## Balanced threshold between missing and merging contacts

Let a contact absorb $B$ photons on average, and let an equal volume of the dark gap beside it absorb $b<B$. The threshold count at which a missing contact and a merged pair have equal Poisson tail exponents is the logarithmic mean

$$n^*=\frac{B-b}{\ln(B/b)} .$$

The derivation below also gives the common exponent and its dependence on a flare background.

### Premises

1. The absorbed counts $N_B$ in the contact and $N_b$ in the gap are Poisson distributed with means $B>b>0$. The probability of count $k$ at mean $\lambda$ is $p_\lambda(k)=e^{-\lambda}\lambda^k/k!$.
2. The resist is positive tone with a sharp threshold: a volume clears if its count is at least $\theta$, and stays otherwise. Because the two volumes are equal, the same $\theta$ applies to both.
3. The threshold lies between the means, $b<\theta<B$.

A contact is missing if $N_B<\theta$. Two contacts merge if the gap between them clears, $N_b\ge\theta$. Photon counting is the sole source of randomness in this model.

### Upper bounds on the two tails

For any real $t$ the Poisson distribution gives

$$\langle e^{tN}\rangle=e^{-\lambda}\sum_{k=0}^{\infty}\frac{(\lambda e^{t})^k}{k!}=\exp\!\left[\lambda(e^t-1)\right].$$

Take the gap first. If $t\ge0$, then $e^{t(N_b-\theta)}\ge1$ whenever $N_b\ge\theta$, and this quantity is positive otherwise. Its mean therefore bounds the probability of merging:

$$P(N_b\ge\theta)\le\exp\!\left[b(e^t-1)-t\theta\right].$$

The exponent on the right is convex in $t$, and its derivative $be^t-\theta$ vanishes at $t=\ln(\theta/b)$. This value is positive because $\theta>b$, so it is allowed. Inserting it gives

$$P(N_b\ge\theta)\le e^{-J(\theta;b)},\qquad J(\theta;\lambda)=\theta\ln\frac{\theta}{\lambda}-\theta+\lambda .$$

For the contact take $t\le0$. Then $e^{t(N_B-\theta)}\ge1$ whenever $N_B<\theta$, and the same steps lead to $t=\ln(\theta/B)$. This value is negative because $\theta<B$, so it is allowed too. Hence

$$P(N_B<\theta)\le e^{-J(\theta;B)} .$$

### The bounds give the true exponents

A tail is at least as large as any one of its terms. To bound a term from below, consider

$$a_k=\ln k!-\left(k+\tfrac12\right)\ln k+k,\qquad k\ge1 .$$

With $y=1/(2k+1)$ one has $1+1/k=(1+y)/(1-y)$, and therefore

$$a_k-a_{k+1}=\left(k+\tfrac12\right)\ln\frac{1+y}{1-y}-1=\frac{y^2}{3}+\frac{y^4}{5}+\dots>0 .$$

The sequence decreases from $a_1=1$, so $k!\le e\sqrt{k}\,(k/e)^k$. Inserted into $p_\lambda(k)$, this gives

$$p_\lambda(k)\ge\frac{e^{-J(k;\lambda)}}{e\sqrt{k}} .$$

For a missing contact, choose the largest integer below the threshold, $k=\lceil\theta\rceil-1$. For merging, choose $k=\lceil\theta\rceil$. In both cases $k$ differs from $\theta$ by at most 1.

Now let the counts grow together: $B=Mu$, $b=Mv$ and $\theta=M\tau$, with fixed $v<\tau<u$ and $M\to\infty$. The function $J$ obeys $J(M\tau;Mu)=M\,J(\tau;u)$. Moreover $k/M\to\tau$ and $(\ln k)/M\to0$. The upper and lower bounds then meet:

$$-\frac1M\ln P(N_B<\theta)\to J(\tau;u),\qquad -\frac1M\ln P(N_b\ge\theta)\to J(\tau;v).$$

Thus $J(\theta;B)$ and $J(\theta;b)$ are the tail exponents of missing and merging. Factors that vary more slowly than exponentially with $M$ are not part of them.

### The balance condition

Set the two exponents equal:

$$\theta\ln\frac{\theta}{B}-\theta+B=\theta\ln\frac{\theta}{b}-\theta+b .$$

The terms $\theta\ln\theta$ and $-\theta$ cancel, which leaves a linear equation:

$$B-b=\theta\,(\ln B-\ln b)\quad\Longrightarrow\quad \theta=n^*=\frac{B-b}{\ln(B/b)} .$$

The solution satisfies premise 3. For $x>0$, $x\neq1$, one has $\ln x<x-1$. With $x=B/b$ this gives $n^*>b$. With $x=b/B$ it gives $\ln(B/b)>1-b/B$, hence $n^*<B$.

The balance is also the best compromise between the exponents. Since $\partial J/\partial\theta=\ln(\theta/\lambda)$, the missing exponent falls and the merging exponent rises as $\theta$ moves from $b$ to $B$. The smaller of the two is therefore largest where they cross, at $n^*$.

To compare $n^*$ with other means, put $x=\tfrac12\ln(B/b)>0$. Then

$$\frac{n^*}{\sqrt{Bb}}=\frac{\sinh x}{x},\qquad \frac{B+b}{2\sqrt{Bb}}=\cosh x .$$

Because $\tanh x<x<\sinh x$ for $x>0$,

$$\sqrt{Bb}<n^*<\frac{B+b}{2}.$$

A threshold halfway between the mean counts is thus above balance, and its missing exponent is the smaller one.

### The same threshold minimises the summed failure probability

The ratio of the two Poisson probabilities at the same count is

$$\frac{p_B(k)}{p_b(k)}=e^{-(B-b)}\left(\frac Bb\right)^{k}=\left(\frac Bb\right)^{k-n^*},$$

where the last step uses $B-b=n^*\ln(B/b)$. Counts are integers, so a threshold $\theta$ acts as the integer $m=\lceil\theta\rceil$. Let

$$S(m)=P(N_B\le m-1)+P(N_b\ge m)$$

be the sum of the failure probabilities of one contact and one gap. Raising $m$ by 1 adds $p_B(m)$ to the first term and removes $p_b(m)$ from the second:

$$S(m+1)-S(m)=p_b(m)\left[\left(\frac Bb\right)^{m-n^*}-1\right].$$

This is negative for $m<n^*$ and positive for $m>n^*$. Hence $m=\lceil n^*\rceil$ minimises $S$ at finite counts as well, with no large-count limit. If $n^*$ is an integer, $m=n^*+1$ gives the same minimum.

### The common exponent

Define $s$ by $n^*=B^s b^{1-s}$, that is, $s=\ln(n^*/b)/\ln(B/b)$. Since $b<n^*<B$, it follows that $0<s<1$. From $\ln(n^*/B)=-(1-s)\ln(B/b)$ and $n^*\ln(B/b)=B-b$, the balanced exponent becomes

$$E=J(n^*;B)=B-n^*-(1-s)(B-b)=sB+(1-s)b-B^s b^{1-s}.$$

At fixed $B$ and $b$, the derivative of the last expression with respect to $s$ is $B-b-B^sb^{1-s}\ln(B/b)$. It vanishes at the $s$ just defined. The second derivative, $-B^sb^{1-s}\ln^2(B/b)$, is negative, so $E$ is the maximum over $s$.

### Effect of flare

Let flare add an independent Poisson count of mean $\varphi$ to each volume. Sums of independent Poisson counts are Poisson, so premise 1 still holds, with

$$B=B_0+\varphi,\qquad b=b_0+\varphi .$$

The difference $B-b$ does not change, while $d\ln(B/b)/d\varphi=1/B-1/b=-(B-b)/(Bb)$. Therefore

$$\frac{dn^*}{d\varphi}=\frac{(B-b)^2}{Bb\,\ln^2(B/b)}=\frac{(n^*)^2}{Bb}>1 .$$

The inequality follows from $n^*>\sqrt{Bb}$. The balanced threshold rises by more than the added background.

For the exponent, the change of $s$ with $\varphi$ does not contribute, because $\partial E/\partial s=0$. What remains is

$$\frac{dE}{d\varphi}=1-n^*\left(\frac sB+\frac{1-s}{b}\right)<0 .$$

The sign follows from the weighted inequality of arithmetic and geometric means: the bracket exceeds $B^{-s}b^{-(1-s)}=1/n^*$. Flare thus lowers the exponent even if the threshold is rebalanced.

If the threshold is left where it was, the exponents separate. Since $\partial J/\partial\lambda=1-\theta/\lambda$, a larger mean raises the missing exponent, where $\lambda=B>\theta$, and lowers the merging exponent as long as $b<\theta$.

### Balancing by dose at a fixed threshold

Suppose that the resist fixes $\theta$ and that the dose is multiplied by $g$. Let all mean counts, flare included, be proportional to dose. The means become $gB$ and $gb$, and their logarithmic mean becomes $gn^*$. Balance requires

$$g=\frac{\theta}{n^*}=\frac{\theta\ln(B/b)}{B-b}.$$

Since $J(gn^*;gB)=g\,J(n^*;B)$, the common exponent is then $gE=\theta E/n^*$. Under added flare $n^*$ rises and $E$ falls, so this exponent falls for both reasons.

### Numerical illustration: flare-loaded contacts

Consider a model contact array with assumed mean counts $B_0=$ 120 in the contact and $b_0=$ 40 in the equal gap volume. An assumed flare background adds $\varphi=$ 15 counts to each. The loaded means are $B=$ 135 and $b=$ 55.

Without flare the balanced threshold is

$$n_0^*=\frac{B_0-b_0}{\ln(B_0/b_0)},$$

which equals 72.8 counts. With flare it is $n^*=$ 89.1 counts, a rise of 16.3 counts. If the threshold must stay at $n_0^*$, balance is restored by the dose factor $g=n_0^*/n^*=$ 0.817.

The four cases below use $J(\theta;\lambda)$ for the exponents. The probabilities are the Poisson sums with $m=\lceil\theta\rceil$:

$$P_{\rm miss}=\sum_{k=0}^{m-1}p_B(k),\qquad P_{\rm merge}=1-\sum_{k=0}^{m-1}p_b(k).$$

In the last case $B$ and $b$ are replaced by $gB$ and $gb$.

| Case | Threshold | Missing exponent | Merging exponent | $P_{\rm miss}$ | $P_{\rm merge}$ |
|---|---|---|---|---|---|
| No flare, balanced | 72.8 | 10.8 | 10.8 | 1.53 × 10⁻⁶ | 1.81 × 10⁻⁶ |
| Flare, old threshold | 72.8 | 17.2 | 2.62 | 1.95 × 10⁻⁹ | 0.0116 |
| Flare, new threshold | 89.1 | 8.88 | 8.88 | 1.60 × 10⁻⁵ | 9.28 × 10⁻⁶ |
| Flare, old threshold, dose times $g$ | 72.8 | 7.26 | 7.26 | 6.46 × 10⁻⁵ | 7.46 × 10⁻⁵ |

With the old threshold and unchanged dose, flare multiplies the merging probability by 6390. Moving the threshold to the new logarithmic mean reduces the summed failure probability from 0.0116 to 2.53 × 10⁻⁵. Correcting the dose instead gives 1.39 × 10⁻⁴, which lies between these two values.

The tail exponents $J(\theta;\lambda)$ of missing and merging are plotted against the threshold $\theta$ at unchanged dose, for $B_0=$ 120 and $b_0=$ 40, without flare and with $\varphi=$ 15. The missing and merging curves cross at $n_0^*=$ 72.8 counts without flare and at $n^*=$ 89.1 counts with it. Flare moves the crossing to a higher threshold and lowers the common exponent from 10.8 to 8.88.

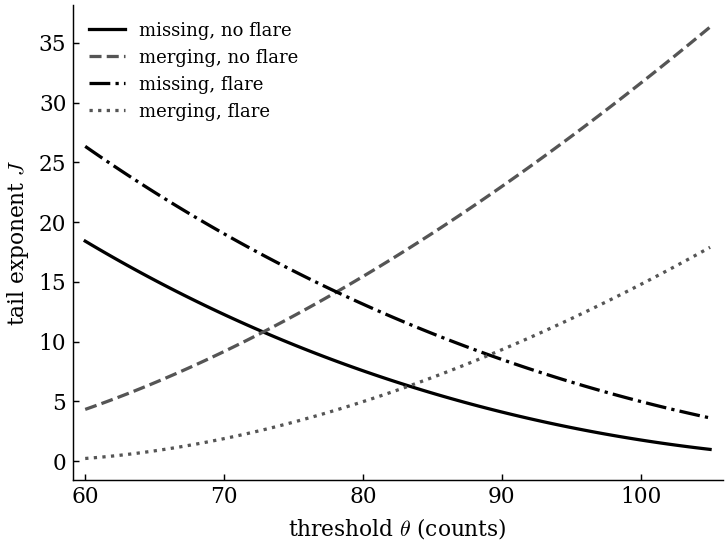

In the third case the exponents agree, while $P_{\rm miss}/P_{\rm merge}=$ 1.72. This ratio comes from the factors outside the exponentials and from the integer step of the threshold. Equal exponents do not imply equal probabilities at finite counts.